# Neutralisation at a curve crossing: from one passage to a cross section

A negative hydrogen ion passes a positive silicon ion in a model deposition plasma, and an electron may change owner:

$$\mathrm{Si^+ + H^-\;\to\;Si+H}.$$

The model has two electronic states, the ionic pair (state 1) and one fixed state of the neutral pair (state 2). Their diabatic energies $V_1(R)$ and $V_2(R)$ cross once, at the distance $R_x$. The coupling $a>0$ between them is constant near the crossing. The goal is the cross section $\sigma$ for entering as ions and leaving as neutrals.

Conventions: $F_i=-dV_i/dR$ is the radial force in state $i$, $v$ is the relative speed, $b$ is the impact parameter, and $P$ is the probability of **staying in the same diabatic state** in one passage through $R_x$. Rotational coupling is left out.

## Problem 1. One passage

The Landau–Zener theorem treats two diabatic energies whose difference changes linearly in time, at the rate $s>0$ in magnitude, with constant coupling $a$ and time running from $-\infty$ to $\infty$. It states

$$P=\exp\left(-\frac{2\pi a^2}{\hbar s}\right).$$

Express $P$ through the radial speed $v_r$ at the crossing. Then confirm the factor $2\pi$ by first-order perturbation theory.

**Predict first:** does a faster passage make a change of diabatic state more or less probable?

### Solution

Near the crossing, $V_1-V_2\approx-(F_1-F_2)(R-R_x)$. With constant radial speed, $R-R_x=\pm v_rt$, so $s=|F_1-F_2|\,v_r$ and

$$P=\exp\left(-\frac{2\pi a^2}{\hbar v_r|F_1-F_2|}\right).$$

A larger $v_r$ brings $P$ closer to 1, so a change of state becomes less probable.

For weak coupling, the first-order amplitude for a change of state has the squared modulus

$$\frac{a^2}{\hbar^2}\left|\int_{-\infty}^{\infty}e^{ist^2/(2\hbar)}\,dt\right|^2 .$$

The substitution $x=t\sqrt{s/(2\hbar)}$ turns the integral into $\sqrt{2\hbar/s}\int e^{ix^2}dx$. The Fresnel integral satisfies $\left|\int_{-\infty}^{\infty} e^{ix^2}dx\right|^2=\pi$, so the probability is

$$\frac{a^2}{\hbar^2}\,\frac{2\pi\hbar}{s}=\frac{2\pi a^2}{\hbar s}.$$

This equals the first term of $1-P$ in powers of $a^2$, which confirms the exponent.

## Problem 2. In and out again

A collision with $b<R_x$ meets the crossing twice, once on the way in and once on the way out, with the same $v_r$. Find the probability that the pair ends up neutral. Assume that the relative phase $\chi$ of the two possible routes is uniformly distributed over $2\pi$.

**Predict first:** which value of $P$ is best for neutralisation? Is it $P=0$, where every passage changes the state?

### Solution

Two routes lead from ions to neutrals:

- stay in state 1 on the way in, then change on the way out;
- change on the way in, then stay in state 2 on the way out.

Each has an amplitude of modulus $\sqrt{P(1-P)}$. Their sum gives

$$P(1-P)\,|1+e^{i\chi}|^2=2P(1-P)(1+\cos\chi).$$

The average of $\cos\chi$ over a full period vanishes, hence

$$p_{\rm neutral}=2P(1-P).$$

For $P=0$ the system changes state twice and leaves as ions, so the result is zero. Writing $2P(1-P)=\tfrac12-2\left(P-\tfrac12\right)^2$ shows that the best value is $P=\tfrac12$, with $p_{\rm neutral}=\tfrac12$.

## Problem 3. The radial speed on a straight path

Let the relative motion be a straight line at constant speed $v$. Find $v_r$ at $R_x$ and write $P$ as a function of $b$.

**Predict first:** what happens to $P$ as the path comes to graze the sphere of radius $R_x$?

### Solution

With $t=0$ at closest approach, $R^2=b^2+v^2t^2$. Differentiation gives $R\dot R=v^2t$. At the crossing, $v|t|=\sqrt{R_x^2-b^2}$, so

$$v_r=|\dot R|=v\,u,\qquad u=\sqrt{1-\frac{b^2}{R_x^2}}.$$

Collect the constants in the dimensionless number

$$\lambda=\frac{2\pi a^2}{\hbar v|F_1-F_2|}.$$

Then

$$P(b)=e^{-\lambda/u}.$$

For $b=0$ this is $e^{-\lambda}$, so $\lambda$ is the exponent of a head-on passage. For $b\to R_x$ the radial speed vanishes and $P\to0$. By Problem 2, the model gives no neutralisation in that limit. The model uses this $P(b)$ for all $0\le b<R_x$ and sets the neutralisation probability to zero for $b\ge R_x$.

## Problem 4. Summing over impact parameters

Show that

$$\sigma=4\pi R_x^2\,[E_3(\lambda)-E_3(2\lambda)],\qquad E_n(z)=\int_1^\infty\frac{e^{-zt}}{t^n}\,dt .$$

**Predict first:** the integrand contains $e^{-\lambda/u}$, while $E_n$ contains $e^{-zt}$. Which substitution connects them?

### Solution

The cross section is the probability summed over rings of area $2\pi b\,db$:

$$\sigma=2\pi\int_0^{R_x}2P(1-P)\,b\,db .$$

From $u^2=1-b^2/R_x^2$ follows $b\,db=-R_x^2\,u\,du$. The limits $b=0$ and $b=R_x$ become $u=1$ and $u=0$, so

$$\sigma=4\pi R_x^2\int_0^1u\left(e^{-\lambda/u}-e^{-2\lambda/u}\right)du .$$

Now set $t=1/u$. Then $du=-dt/t^2$ and $u\,du=-dt/t^3$, and the range becomes $1\le t<\infty$:

$$\int_0^1u\,e^{-\lambda/u}\,du=\int_1^\infty\frac{e^{-\lambda t}}{t^3}\,dt=E_3(\lambda).$$

The second term is the same integral with $2\lambda$ in place of $\lambda$. The stated formula follows.

## Problem 5. The best coupling strength

Find the behaviour of $\sigma$ for small and large $\lambda$. Then show that $\sigma/(\pi R_x^2)$ has a single maximum, and locate it.

**Predict first:** the probability $2P(1-P)$ can reach $\tfrac12$. Can the cross section reach $\tfrac12\pi R_x^2$?

### Solution

**The two ends.** Differentiation under the integral gives $E_3'=-E_2$, and $E_2(0)=1$. Hence $E_3(\lambda)-E_3(2\lambda)\approx\lambda$ for small $\lambda$, and

$$\sigma\approx4\pi R_x^2\lambda\qquad(\lambda\to0).$$

In this limit $\sigma$ is proportional to $1/v$. For every $\lambda>0$, the bound $t^{-3}\le1$ gives $E_3(\lambda)\le e^{-\lambda}/\lambda$. Therefore $\sigma\le4\pi R_x^2e^{-\lambda}/\lambda$, which tends to zero for large $\lambda$.

**The condition for a maximum.** Setting the derivative to zero gives

$$2E_2(2\lambda)=E_2(\lambda).$$

**One root.** Define $\rho(\lambda)=2E_2(2\lambda)/E_2(\lambda)$. The derivative of $\sigma$ is positive where $\rho>1$ and negative where $\rho<1$. With $E_2'=-E_1$,

$$\lambda\frac{\rho'}{\rho}=h(\lambda)-h(2\lambda),\qquad h(\lambda)=\frac{\lambda E_1(\lambda)}{E_2(\lambda)} .$$

Integration by parts gives $E_2=e^{-\lambda}-\lambda E_1$. Hence $h=q/(1-q)$ with

$$q=\lambda e^{\lambda}E_1(\lambda)=\int_0^\infty\frac{e^{-y}}{1+y/\lambda}\,dy ,$$

where $t=1+y/\lambda$ was used. The integral grows with $\lambda$ and lies between 0 and 1, so $h$ grows too, and $\rho$ falls steadily. It starts at $\rho(0)=2$. Since $E_2(2\lambda)\le e^{-\lambda}E_2(\lambda)$, it ends at zero. It therefore passes 1 exactly once.

**The numbers.** The root and the value there are

$\lambda_m=$ 0.424, $\quad\sigma_{\max}/(\pi R_x^2)=$ 0.452.

The answer to the prediction is no. The ratio $\sigma/(\pi R_x^2)$ is the average of $2P(1-P)$ over the disk $b<R_x$. For a given $\lambda$, the value $\tfrac12$ occurs at most at one radius, where $u=\lambda/\ln2$, so the average stays below $\tfrac12$. At the maximum this radius has $u=$ 0.612.

How close does the cross section come to half the disk area as $\lambda$ varies? The plot shows $\sigma/(\pi R_x^2)$ from the formula of Problem 4, in which $\lambda$ is the only parameter. The curve climbs steeply to its single maximum at $\lambda_m=$ 0.424, just short of the bound $\tfrac12$, and falls more gradually on the other side.

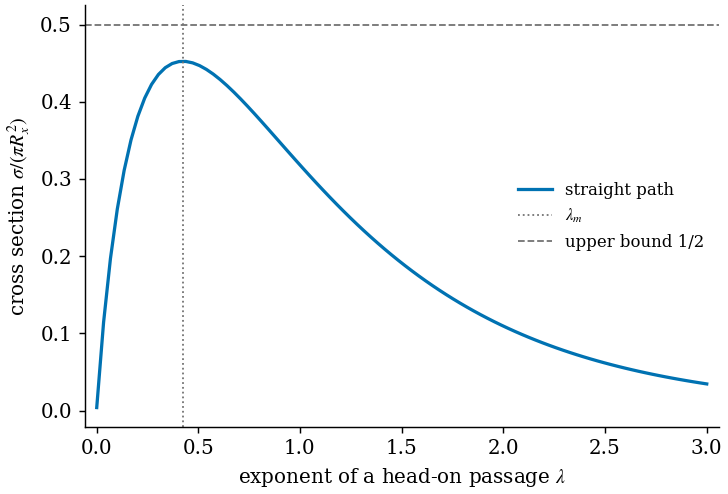

## Problem 6. Curves for the ion pair

Put the neutral pair at $V_2=0$ and let the ions attract each other as point charges:

$$V_1(R)=\Delta-\frac{C}{R},\qquad C=\frac{e^2}{4\pi\varepsilon_0}.$$

Here $\Delta>0$ is the energy released when widely separated ions become widely separated neutrals. Find $R_x$, $|F_1-F_2|$ and $\lambda$.

**Predict first:** does a larger energy release move the crossing inward or outward?

### Solution

The condition $V_1=V_2$ gives

$$R_x=\frac{C}{\Delta},$$

so a larger release moves the crossing inward. The neutral curve is flat, $F_2=0$, and the ionic force is $F_1=-C/R^2$. At the crossing,

$$|F_1-F_2|=\frac{C}{R_x^2}=\frac{\Delta^2}{C},\qquad \lambda=\frac{2\pi a^2C}{\hbar v\Delta^2}.$$

At fixed $a$ and $v$, doubling $\Delta$ divides $\lambda$ by four and the disk area $\pi R_x^2$ by four.

## Problem 7. A fast H⁻ ion meets Si⁺

An H⁻ ion starts at rest at a negative electrode, falls through a sheath voltage $U$ of 400 V, and then meets a Si⁺ ion at rest. The model takes an assumed energy release $\Delta=$ 2 eV and an assumed coupling $a=$ 0.15 eV. The atomic masses are 1.008 amu for H and 28.085 amu for Si. Find the neutralisation cross section for a straight path.

**Predict first:** if the voltage is multiplied by four, what happens to $\lambda$? Must $\sigma$ follow it?

### Solution

**Step 1: the crossing.** Problem 6 gives $R_x=$ 0.720 nm and $|F_1-F_2|=$ 2.78 eV/nm. The disk area is $\pi R_x^2=$ 1.63 nm².

**Step 2: the speed.** The mass $m$ of H⁻ is that of the H atom plus one electron. Energy conservation in the sheath gives

$$v=\sqrt{\frac{2eU}{m}},$$

which is 2.77 × 10⁵ m/s.

**Step 3: the exponent.** These values give $\lambda=$ 0.279. This lies below $\lambda_m$, so the collision is on the fast side of the maximum.

**Step 4: the cross section.** The formula of Problem 4 yields

$\sigma=$ 0.694 nm², or 0.426 of the disk area.

**The prediction.** Since $\lambda\propto1/v\propto U^{-1/2}$, four times the voltage halves $\lambda$. The cross section need not follow, because it has a maximum. That maximum lies at

$$U_m=U\left(\frac{\lambda}{\lambda_m}\right)^2,$$

which is 174 V here. Below $U_m$ a higher voltage raises $\sigma$, and above $U_m$ it lowers $\sigma$.

## Problem 8. What the straight path leaves out

The ions attract each other before they reach $R_x$. Replace the straight path by the orbit that conserves energy and angular momentum, keep the rest of the model, and find the change in $\sigma$.

**Predict first:** does the attraction widen or narrow the range of impact parameters that reach $R_x$?

### Solution

Let $E=\tfrac12\mu v^2$ be the collision energy in the centre-of-mass frame, with reduced mass $\mu$, and let $w=\Delta/E$. At $R_x$ the ions have gained the energy $C/R_x=\Delta$. The centrifugal energy there is $Eb^2/R_x^2$. Thus

$$v_r=v\sqrt{1+w-\frac{b^2}{R_x^2}} .$$

The crossing is reached for $b^2<R_x^2(1+w)$, a wider range than before. No barrier farther out blocks these orbits. With $x=R_x/R$, the radial kinetic energy divided by $E$ is $1+wx-(b^2/R_x^2)x^2$. This is concave for $b>0$ and positive at both $x=0$ and $x=1$, hence positive between them.

Now define $u^2=1-b^2/[R_x^2(1+w)]$. Then $v_r=v\sqrt{1+w}\,u$ and $b\,db=-R_x^2(1+w)\,u\,du$. The integral of Problem 4 returns with two changes:

$$\sigma_C=4\pi R_x^2(1+w)\,[E_3(\lambda')-E_3(2\lambda')],\qquad\lambda'=\frac{\lambda}{\sqrt{1+w}} .$$

For $w\to0$ this becomes the straight-path result. The model values at three voltages are:

| $U$ (V) | $\lambda$ | $w$ | $\sigma$, straight (nm²) | $\sigma_C$, attracted (nm²) |
|---:|---:|---:|---:|---:|
| 100 | 0.559 | 0.0207 | 0.7144 | 0.7309 |
| 400 | 0.279 | 0.00518 | 0.6943 | 0.6974 |
| 1600 | 0.140 | 0.00129 | 0.5151 | 0.5155 |

At 400 V the attraction raises the cross section by 0.45 percent. The first row lies on the slow side of the maximum and the other two on the fast side.